# Thermoelastic $fQ$ of length-extensional bar modes

## Premises and conventions

I consider a straight, uniform bar of length $L$ along $x$, and I want the quality factor set by heat flow along its axis. The premises are:

1. The bar is thin compared with the wavelength. The side faces carry no stress, the axial stress $\sigma(x,t)$ is uniform over the cross-section, and lateral inertia is dropped.
2. The side faces are thermally insulated. The temperature is $T+\theta(x,t)$, with $|\theta|\ll T$ and $T$ the uniform bath temperature. All equations are linear in the small fields.
3. Heat follows Fourier's law with conductivity $\kappa$.
4. Both ends are free of stress and held at the bath temperature: $\sigma=\theta=0$ at $x=0$ and $x=L$.
5. The motion is nearly adiabatic: little heat crosses between neighbouring half-waves during one period. The dimensionless measure of this is $g$, defined below, and I work to first order in it.

Tension counts as positive stress. The axial strain is $\varepsilon$, the axial velocity $v$, the density $\rho$ and the linear expansion coefficient $\alpha$. The heat capacity $C$ is taken per volume and at constant stress. A prime means $\partial/\partial x$, a dot means $\partial/\partial t$, and $f=\omega/2\pi$.

## Step 1: coupling of stress and temperature

For uniaxial stress I use the potential per volume $G(\sigma,T)$ with

$$dG=-s\,dT-\varepsilon\,d\sigma ,$$

where $s$ is the entropy per volume. Equality of the mixed second derivatives gives

$$\left(\frac{\partial s}{\partial\sigma}\right)_T=\left(\frac{\partial\varepsilon}{\partial T}\right)_\sigma=\alpha .$$

With $C=T(\partial s/\partial T)_\sigma$ and the isothermal Young's modulus $E_T$, the linear relations are

$$\varepsilon=\frac{\sigma}{E_T}+\alpha\theta,\qquad \delta s=\frac{C}{T}\theta+\alpha\sigma .$$

If no heat flows, $\delta s=0$. Then

$$\theta=-\frac{\alpha T}{C}\sigma,\qquad \varepsilon=\frac{\sigma}{E_S},\qquad \frac1{E_S}=\frac1{E_T}-\frac{\alpha^2T}{C}.$$

For $\alpha>0$ a stretched region cools and a compressed region warms. The adiabatic modulus is $E_S$.

## Step 2: equations of motion and energy balance

Newton's law, the time derivative of the strain relation, and the heat balance $T\,\dot{\delta s}=\kappa\theta''$ read

$$\rho\dot v=\sigma',\qquad v'=\frac{\dot\sigma}{E_T}+\alpha\dot\theta,\qquad C\dot\theta+\alpha T\dot\sigma=\kappa\theta'' .$$

I multiply the first equation by $v$, the second by $\sigma$ and the third by $\theta/T$, and add them. With

$$w=\frac{\rho v^2}{2}+\frac{\sigma^2}{2E_T}+\alpha\sigma\theta+\frac{C\theta^2}{2T},$$

the sum is

$$\dot w=(v\sigma)'+\frac{\kappa}{T}\theta\theta''=(v\sigma)'+\frac{\kappa}{T}(\theta\theta')'-\frac{\kappa}{T}(\theta')^2 .$$

I integrate over the bar. The two total derivatives vanish because $\sigma=\theta=0$ at the ends. Per unit cross-sectional area,

$$\frac{d}{dt}\int_0^L w\,dx=-\frac{\kappa}{T}\int_0^L(\theta')^2dx .$$

The right side is $-T$ times the entropy production of Fourier conduction to second order in $\theta$. It already carries a factor $\kappa$, so to first order in $\kappa$ I may evaluate it with the fields of the adiabatic mode.

## Step 3: the adiabatic mode

For $\kappa=0$ the equations reduce to $\rho\dot v=\sigma'$ and $v'=\dot\sigma/E_S$. Stress-free ends select

$$\sigma=\sigma_0\sin kx\cos\omega t,\qquad k=\frac{n\pi}{L},\quad n=1,2,3,\dots$$

The first equation gives the velocity, and the second fixes the frequency:

$$v=\frac{\sigma_0k}{\rho\omega}\cos kx\sin\omega t,\qquad \omega^2=\frac{E_Sk^2}{\rho}.$$

The temperature follows the stress:

$$\theta=-\frac{\alpha T}{C}\sigma_0\sin kx\cos\omega t .$$

It vanishes at the ends, as premise 4 requires. Neighbouring half-waves have opposite signs of $\theta$, and heat flows between their centres, a distance $\pi/k$ apart.

## Step 4: stored energy

Inserting the adiabatic $\theta$ into $w$, I collect the terms in $\sigma^2$:

$$\frac{\sigma^2}{2E_T}-\frac{\alpha^2T}{C}\sigma^2+\frac{\alpha^2T}{2C}\sigma^2=\frac{\sigma^2}{2}\left(\frac1{E_T}-\frac{\alpha^2T}{C}\right)=\frac{\sigma^2}{2E_S}.$$

The spatial integrals of $\sin^2kx$ and $\cos^2kx$ are both $L/2$. Therefore

$$\mathcal W=\int_0^Lw\,dx=\frac{\sigma_0^2L}{4}\left[\frac{k^2}{\rho\omega^2}\sin^2\omega t+\frac{1}{E_S}\cos^2\omega t\right]=\frac{\sigma_0^2L}{4E_S},$$

where the last step uses $k^2/(\rho\omega^2)=1/E_S$. The stored energy is constant in time at this order.

## Step 5: mean loss and the product $fQ$

The temperature gradient is

$$\theta'=-\frac{\alpha T}{C}\sigma_0k\cos kx\cos\omega t .$$

Its square contributes $L/2$ from the spatial integral and $1/2$ from the time average. The mean loss per cross-sectional area is

$$\mathcal P=\frac{\kappa}{T}\left(\frac{\alpha T\sigma_0k}{C}\right)^2\frac L2\cdot\frac12=\frac{\kappa\alpha^2T\,k^2\sigma_0^2L}{4C^2}.$$

I define $Q=\omega\mathcal W/\mathcal P$. The amplitude and the length factor cancel:

$$Q=\frac{\omega C^2}{E_Sk^2\,\kappa\alpha^2T}.$$

Since $E_Sk^2=\rho\omega^2$, this becomes $Q=C^2/(\rho\kappa\alpha^2T\omega)$, and

$$\boxed{fQ=\frac{C^2}{2\pi\rho\,\kappa\,\alpha^2\,T}}$$

Neither $L$ nor $n$ remains, and the modulus has dropped out as well. For a given bar $f\propto n$, so $Q\propto1/n$. For a given $n$, $f\propto1/L$, so $Q\propto L$.

The product is an upper limit in the following sense. Suppose further loss channels add a mean power $\mathcal P'\ge0$ and leave $\mathcal W$ and $\omega$ unchanged. Then $Q_{\rm total}=\omega\mathcal W/(\mathcal P+\mathcal P')\le Q$, and $fQ_{\rm total}$ does not exceed the boxed value.

## Step 6: check through the complex frequency

The energy argument used the adiabatic fields. I now let the fields decay freely and solve for their rate. Because $\sin kx$ vanishes at both ends and is an eigenfunction of $\partial^2/\partial x^2$, I can keep the spatial forms $\sigma,\theta\propto\sin kx$ and $v\propto\cos kx$ with finite $\kappa$, and take the time factor $e^{\lambda t}$.

With $D=\kappa k^2/C$, the heat equation gives

$$\theta=-\frac{\alpha T}{C}\,\frac{\lambda}{\lambda+D}\,\sigma .$$

I put this into the strain relation and eliminate $E_T$ in favour of $E_S$:

$$\frac{\varepsilon}{\sigma}=\frac1{E_S}+\frac{\alpha^2T}{C}\,\frac{D}{\lambda+D}.$$

The mechanical equations require $\rho\lambda^2\varepsilon/\sigma=-k^2$. I write $\omega_0^2=E_Sk^2/\rho$ and introduce

$$z=\frac{\lambda}{\omega_0},\qquad g=\frac{D}{\omega_0}=\frac{\kappa k^2}{C\omega_0},\qquad \Delta=\frac{E_S\alpha^2T}{C}.$$

Multiplying out the denominator gives the cubic

$$z^3+(1+\Delta)g\,z^2+z+g=0 .$$

At $g=0$ the oscillating root is $z=i$. I set $z=i+ag$ and collect the terms linear in $g$:

$$-3a-(1+\Delta)+a+1=0\quad\Rightarrow\quad a=-\frac{\Delta}{2}.$$

The amplitude therefore decays at the rate $\Gamma=\omega_0\Delta g/2$, and the frequency has no shift at first order. The energy decays at $2\Gamma$, so

$$Q=\frac{\omega_0}{2\Gamma}=\frac1{\Delta g}=\frac{\omega_0C^2}{E_Sk^2\,\kappa\alpha^2T},$$

which is the result of step 5. The nearly adiabatic premise is now explicit: $g\ll1$. Using $k^2=\rho\omega_0^2/E_S$, I can also write $g=\kappa\rho\omega_0/(CE_S)$, so $g$ grows in proportion to frequency.

## Numerical illustration: a silicon bar at 10 MHz

I take the fundamental mode, $n=1$, of a bar along the cubic [100] axis at $T=$ 293 K. The density and the heat capacity are assumed parameters of the model, so the resulting $fQ$ belongs to this model bar. The compiled conductivity and elastic constants come without a stated temperature, and I use them at $T$.

| Quantity | Value | Origin |
|---|---|---|
| $\alpha$ | 2.6 ppm/K | compiled, Kaye and Laby Online (NPL) |
| $\kappa$ | 130 W/(m K) | compiled, Ioffe Institute |
| $C_{11}$ | 165.64 GPa | compiled, Oses 2018 |
| $C_{12}$ | 63.94 GPa | compiled, Oses 2018 |
| $\rho$ | 2300 kg/m³ | assumed |
| $C$ | 1.6 × 10⁶ J/(m³ K) | assumed |

**The limit.** The boxed formula gives

$$fQ=\frac{C^2}{2\pi\rho\kappa\alpha^2T},$$

with the value 6.88 × 10¹⁴ Hz. At 10 MHz the thermoelastic quality factor is $Q=$ 6.88 × 10⁷. The amplitude falls by a factor $e$ in the time $1/\Gamma=Q/(\pi f)$, which is 2.19 s.

**The bar length.** Zero lateral stress requires $C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_\perp=0$ for the lateral strain $\varepsilon_\perp$. Eliminating $\varepsilon_\perp$ from $\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_\perp$ gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

or 130 GPa. I assign this value to $E_S$. The fundamental then needs $L=\sqrt{E_S/\rho}/(2f)$, which is 376 µm.

**The regime.** For this bar $g=$ 9.03 × 10⁻⁵ and $\Delta=$ 1.61 × 10⁻⁴. Since $g\ll1$, the nearly adiabatic premise holds.

**The full cubic.** I set the real root to $z=gy$, where $y$ solves

$$g^2y^3+(1+\Delta)g^2y^2+y+1=0 .$$

The sum of the three roots gives $\Gamma/\omega_0=g(1+\Delta+y)/2$ for the oscillating pair, and their product gives $|z|^2=-1/y$. With $Q=\sqrt{|z|^2-(\Gamma/\omega_0)^2}\,/(2\Gamma/\omega_0)$ I obtain 6.88 × 10⁷. It differs from the first-order value by less than 0.01 percent.

Step 6 is illustrated by the plot of $Q$ against $g$, from the full cubic and to first order, with $\Delta$ held at 1.61 × 10⁻⁴. The two curves coincide for $g\ll1$ and separate as $g$ approaches 1. There the full $Q$ passes through a minimum and then rises, while the first-order value keeps falling.

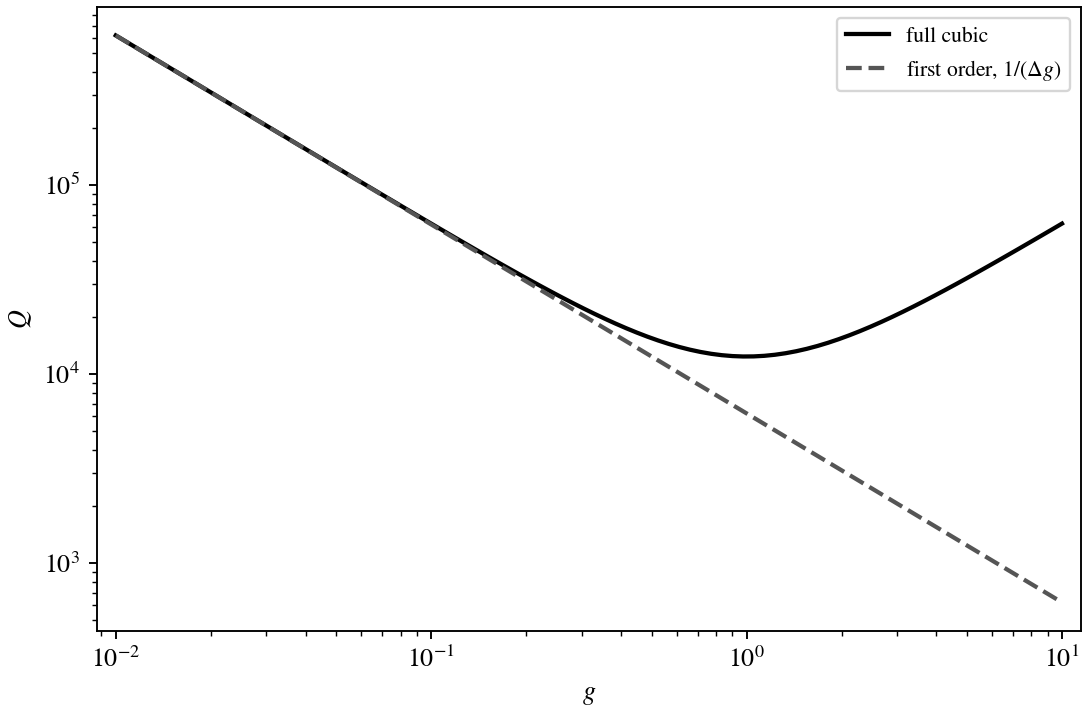

**Another mode of the same bar.** For $n=3$ the frequency is 30 MHz and $Q$ is 2.29 × 10⁷, with the same product $fQ$.

**Dependence on the assumed parameters.** The product scales as $C^2/\rho$. Raising the assumed $C$ by 5 percent at fixed $\rho$ raises $fQ$ by 10.2 percent, while raising $\rho$ by the same fraction at fixed $C$ lowers it by 4.76 percent.